Splitting a phase edge into steps: how many are needed

A bright-field phase-shifting mask has clear regions of phase 0 and π. Where two such regions meet with no chrome between them, the image contains a dark line that the circuit layout does not call for. Replacing the single transition by a staircase of smaller phase steps raises the intensity at each edge. The number of steps that keeps the image above the printing threshold follows from two independent arguments.

Conventions and statement

The mask is thin and uniform along y, so its complex transmission t(x) depends on x alone. All clear regions have |t| = 1 and differ in phase. Lengths are measured in the image plane, with the magnification divided out. The illumination is a coherent plane wave at normal incidence, and the field is treated as a scalar.

The Fourier convention is t(x) = ∫ T(f) exp(2πifx) df. The projection lens multiplies T(f) by a pupil function P(f), which vanishes for |f| > f_c, where f_c = NA/λ, NA is the numerical aperture and λ the vacuum wavelength. The image amplitude and the relative intensity are

E(x) = ∫ P(f) T(f) exp(2πifx) df,  I(x) = |E(x)|².  (1)

With P(0) = 1, a uniformly clear mask gives I = 1. An ideal lens in focus has P = 1 throughout the passband.

The relative threshold I_t lies between 0 and 1. A point prints as part of a dark line when I < I_t. An edge is hidden when I ≥ I_t at every point of its image.

The transition from phase 0 to phase π is divided into N equal steps of height Δ = π/N. There are then N + 1 phase levels, of which N − 1 are intermediate strips. The steps are well separated in the following sense: the image near each edge is taken in the limit in which the distances to the other edges grow without bound.

Under these premises the lowest intensity at each edge is

I_N = cos²(π/(2N)),  (2)

and all N edges are hidden if and only if

N ≥ π / (2 arccos √I_t),  (3)

with the arccosine in radians. The smallest usable N is the right-hand side rounded up to an integer.

First derivation: filtering the spectrum of a step

Step 1: isolate one edge. Let the edges lie at x₁ < x₂ < … < x_N, and let t₀, t₁, …, t_N be the transmissions of the successive levels. With sgn(x) equal to −1 for x < 0 and +1 for x > 0, the mask is

t(x) = (t₀ + t_N)/2 + Σ_k [(t_k − t_{k−1})/2] sgn(x − x_k).  (4)

To the left of all edges the sum equals −(t_N − t₀)/2 and the total is t₀. On crossing x_k the total changes by t_k − t_{k−1}, as it must.

Step 2: filter the sign function. The Dirichlet integral gives

sgn(x) = (2/π) ∫₀^∞ sin(2πfx)/f df.

Each sine is a combination of exponentials with frequencies +f and −f. A lens with P = 1 in the passband transmits both unchanged when f ≤ f_c and blocks both when f > f_c. The image of sgn(x) is therefore

S(x) = (2/π) ∫₀^{f_c} sin(2πfx)/f df = (2/π) Si(2πf_c x),  (5)

where Si(z) = ∫₀^z (sin u)/u du. The constant in (4) has zero frequency and passes unchanged. By linearity, the image amplitude is (4) with each sgn replaced by S.

Since Si(z) tends to π/2 as z → ∞, and Si is odd, S tends to ±1 far from its edge. In the limit of wide separation the distant edges thus contribute to the image exactly what they contribute to the mask. What remains near x_k is the image of a single step between t_{k−1} and t_k.

Step 3: find the intensity of a single step. Place the edge at x = 0, and let the phase be φ on the left and φ + Δ on the right. Taking out the mean phase gives

t(x) = exp[i(φ + Δ/2)] [cos(Δ/2) + i sgn(x) sin(Δ/2)].

For x > 0 the second bracket is exp(iΔ/2), and for x < 0 it is exp(−iΔ/2), so both levels are reproduced. Replacing sgn by S gives

E(x) = exp[i(φ + Δ/2)] [cos(Δ/2) + i S(x) sin(Δ/2)].

Because S is real, the two terms in the bracket are in quadrature and their squares add:

I(x) = cos²(Δ/2) + S²(x) sin²(Δ/2).  (6)

Step 4: locate the minimum. The function Si vanishes at z = 0. For z > 0 it is positive: the first lobe of (sin u)/u has positive area, and the later lobes alternate in sign with decreasing area, so no partial sum reaches zero. Hence S² is zero at the edge and positive elsewhere. The minimum of (6) lies at the edge and equals cos²(Δ/2). Setting Δ = π/N gives (2).

Step 4 of the first derivation is illustrated by the profile (6) of an isolated edge, plotted against f_c x for an ideal lens in focus and steps Δ = π/N with N from 1 to 4. Every curve has its minimum at the edge, and the minimum rises from zero as N increases.

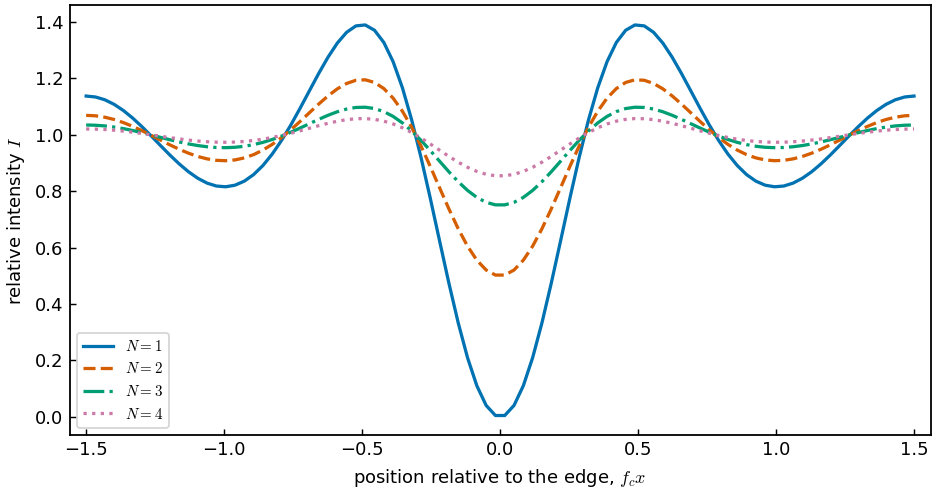

Step 5: solve for N. The edges are hidden when cos²(π/(2N)) ≥ I_t. For N ≥ 1 the angle π/(2N) lies between 0 and π/2, where the cosine is not negative. Taking square roots gives

cos(π/(2N)) ≥ √I_t.

The arccosine is a decreasing function, so the inequality turns round:

π/(2N) ≤ arccos √I_t.

Both sides are positive because I_t < 1. Solving for N gives (3). Since each step is reversible, (3) is both necessary and sufficient for equal steps.

Second derivation: the path of the amplitude in the complex plane

Step 1: write the image as a weighted mean. Let h(x) be the amplitude point spread function for a mask that is uniform along y, so that

E(x) = ∫ h(x − u) t(u) du.

Suppose that h is real, has unit area, and has a continuous running integral

w(x) = ∫_{−∞}^{x} h(v) dv,

which tends to 0 on the far left and to 1 on the far right. Consider one edge at x = 0 between the unit complex numbers a on the left and b on the right. Points u > 0 correspond to v = x − u < x, so they carry the total weight w(x). Points u < 0 carry the rest. Therefore

E(x) = [1 − w(x)] a + w(x) b.  (7)

Other edges at a growing distance have running integrals that tend to 0 or 1 near this edge. They then supply the constant levels a and b, and (7) describes each edge of a well-separated staircase.

Step 2: read (7) as geometry. Because w is real, E(x) moves along the straight line through a and b as x crosses the edge. The points a and b lie on the unit circle, and the mask itself jumps between them without changing its modulus. The image cannot follow the arc. It takes the chord, which passes closer to the origin, and the distance from the origin is |E|. That is the origin of the dark line.

The weight w may overshoot and leave the interval from 0 to 1. The amplitude then lies on the extension of the chord, still on the same straight line.

Step 3: find the closest approach. The origin, a and b form an isosceles triangle with two sides of length 1 and an angle Δ between them. The perpendicular from the origin to the line meets it at the midpoint (a + b)/2 and has length cos(Δ/2). No point of the line is closer to the origin. The midpoint corresponds to w = 1/2, and since w is continuous and runs from 0 to 1, it takes this value somewhere. The lowest value of |E| is therefore cos(Δ/2), and the lowest intensity is cos²(Δ/2).

For N equal steps the levels are N + 1 equally spaced points on a semicircle. The N chords are half the sides of a regular polygon with 2N sides inscribed in the unit circle. The distance from its centre to a side is cos(π/(2N)), and its square is (2).

Step 4: count chords around a forbidden disc. Draw a disc of radius √I_t about the origin. An edge prints when its path enters the interior of this disc. The longest permitted chord touches the disc. Half of that chord, the radius to the point of contact and the radius to one end form a right triangle with hypotenuse 1 and adjacent side √I_t. The half-angle β of the longest permitted step thus satisfies

cos β = √I_t, so β = arccos √I_t.  (8)

A step is hidden if and only if its height is at most 2β in magnitude.

The staircase has to carry the phase from 0 to π, half a turn. N permitted steps cover at most 2Nβ. Hence 2Nβ ≥ π is necessary, which is (3). Conversely, if 2Nβ ≥ π, then equal steps of height π/N are each at most 2β, and all of them are hidden.

The counting in this last step did not assume equal heights. Let the steps have any heights Δ_k between −π and π. Their sum must equal π up to a multiple of 2π, so the magnitudes |Δ_k| add up to at least π. The largest of N magnitudes is then at least π/N. No unequal division can do with fewer steps than (3) requires, and equal steps give the highest value of the lowest edge intensity.

What each route assumes

Both routes use a thin mask with straight edges, unit transmission on every level, a scalar field, coherent illumination at normal incidence, wide separation of the steps, and a threshold applied to the intensity.

The first route also assumes P = 1 throughout a passband that is symmetric about f = 0. From this it obtains more than the minimum: equation (6) gives the full intensity profile and places the minimum at the mask edge.

The second route assumes a real h of unit area whose running integral is continuous and has the stated limits. It uses neither a sharp cut-off nor a symmetric h. It gives the depth of the minimum, but its position is known merely as a place where w = 1/2.

The difference matters for aberrations. By (1), h is the Fourier integral of P. It is real when P(−f) is the complex conjugate of P(f). A smooth phase error that is odd in f, as coma is along this axis, satisfies this condition. It may displace the dark line, but it leaves the lowest intensity of an isolated edge at cos²(Δ/2).

A phase error θ(f) that is even in f, as defocus is, makes h complex in general. The sine components in (5) then acquire the factor exp[iθ(f)], and S becomes complex. At the edge S = 0 still holds, so the intensity there remains cos²(Δ/2). Its slope, however, is

dI/dx at x = 0 = −4 sin Δ ∫₀^{f_c} sin θ(f) df.  (9)

This follows from |cos(Δ/2) + iS sin(Δ/2)|², whose part linear in S is −sin Δ Im S, and from S′(0) = 4 ∫₀^{f_c} exp[iθ(f)] df. For 0 < Δ < π and a nonzero integral in (9), the intensity falls below cos²(Δ/2) on one side of the edge. The in-focus premise is therefore needed for (2) to be the minimum.

An i-line bright-field mask with a threshold of 0.3

For I_t = 0.3 the largest hidden half-step is β = 0.991 rad, and (3) requires

N ≥ 1.58.

The smallest integer is N = 2. The transition needs one intermediate strip of phase π/2. The edge intensities for the first few divisions are:

N = 1, step π: lowest intensity 0
N = 2, step π/2: lowest intensity 1/2
N = 3, step π/3: lowest intensity 3/4
N = 4, step π/4: lowest intensity 0.854

The undivided edge prints and the two-step edge does not. Two steps suffice for every threshold up to 1/2, and three for every threshold up to 3/4.

The disc construction also gives the tolerance on the phase of the strip. If the strip has phase φ, the two steps are φ and π − φ, and both must be at most 2β. Thus φ must lie between π − 2β and 2β, that is, between 66.4 and 113.6 degrees. At either limit one of the two edges has an intensity equal to the threshold.

How wide the intermediate strip must be

For two steps the requirement of wide separation can be replaced by definite widths. Let a strip of phase π/2 and width D be centred on x = 0, between regions of phase 0 and π. The three transmissions are 1, i and −1. Write S₁ = S(x + D/2) and S₂ = S(x − D/2). Equation (4), with sgn replaced by S, gives

E = [(i − 1)/2] S₁ + [(−1 − i)/2] S₂ = −(S₁ + S₂)/2 + i(S₁ − S₂)/2,

and hence

I(x) = (S₁² + S₂²)/2.  (10)

A necessary width follows from the centre of the strip, where S₁ = −S₂ and I = S²(D/2). The undivided edge, by (6) with Δ = π, has I(x) = S²(x). The two expressions have the same form. The strip therefore has to be at least as wide as the dark line that it is meant to remove.

A sufficient width follows from the behaviour of Si. It rises from z = 0 to z = π. Beyond π its successive lobes alternate and shrink, so it never falls below Si(2π). At least one of the distances |x + D/2| and |x − D/2| is D/2 or more. If S(D/2) ≥ √(2I_t), and if √(2I_t) is below (2/π) Si(2π) = 0.903, then at least one of S₁² and S₂² is 2I_t or more, and (10) gives I ≥ I_t everywhere. For the present threshold √(2I_t) = 0.775, so the condition on Si(2π) is met.

Take a model i-line lens with an assumed wavelength of 365 nm and an assumed numerical aperture of 0.6. Solving Si(πf_c D) = (π/2)√I_t gives the necessary width, and solving Si(πf_c D) = (π/2)√(2I_t) gives the sufficient one, each with πf_c D between 0 and π:

necessary: D ≥ 174 nm
sufficient: D ≥ 260 nm

In this model a narrower strip than the first value prints a dark line at its centre. A strip at least as wide as the second value is hidden at every x. Between the two values these bounds do not decide the matter, and the minimum of (10) over x has to be evaluated.

Equation (10) also shows how the edge value approaches its limit. At x = −D/2 the first term vanishes and

I(−D/2) = S²(D)/2.

As D grows, S(D) oscillates about 1 with decreasing amplitude, and the edge intensity tends to 1/2, in agreement with (2) for N = 2. At D = λ/NA, which is 608 nm here, the argument of Si is 2π and the edge intensity is 0.408. This lies below the limiting value 1/2 but above the threshold of 0.3, so two steps still hide the transition.